# Agreement or cancellation?

We average the one-loop vacuum correction to the Lagrangian over a static magnetic field $B\cos(kx)$ with $k=0.01\,\kappa$, where $\kappa=mc/\hbar$ for the electron. Its departure from the weak-field, fourth-order Euler–Heisenberg formula vanishes where the solid curve in Fig. 1 meets the dotted line. A direct calculation at that peak field alone could not distinguish two negligible corrections from two that cancel.

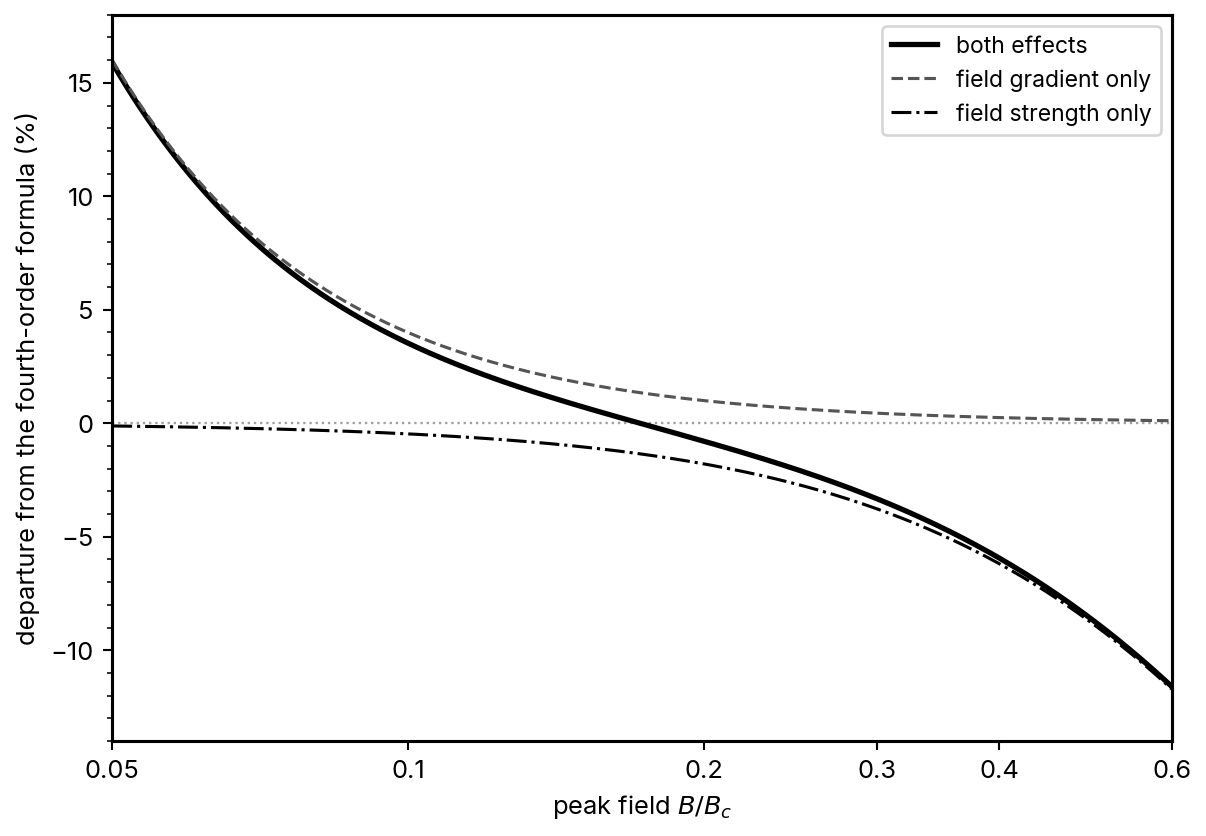

**Figure 1.** Departure of the averaged correction from the averaged fourth-order formula, against peak field in units of $B_c=m^2c^3/(e\hbar)$ (Gaussian units). Dashed: leading gradient term. Dash-dotted: higher powers of the field, treated as locally constant. Solid: their sum, without mixed terms.

## Changing the wavelength

We propose repeating the direct calculation at the same peak field with $k$ doubled. Let $g$ be the height of the dashed curve at the crossing; the dash-dotted curve there lies at $-g$. The gradient term scales as $k^2$, while the strength term is independent of $k$. Cancellation therefore predicts $4g-g=3g$, about $+4\%$; negligible corrections would leave the departure near zero. Halving the original $k$ provides a check of sign: cancellation then gives $g/4-g=-3g/4$, about $-1\%$.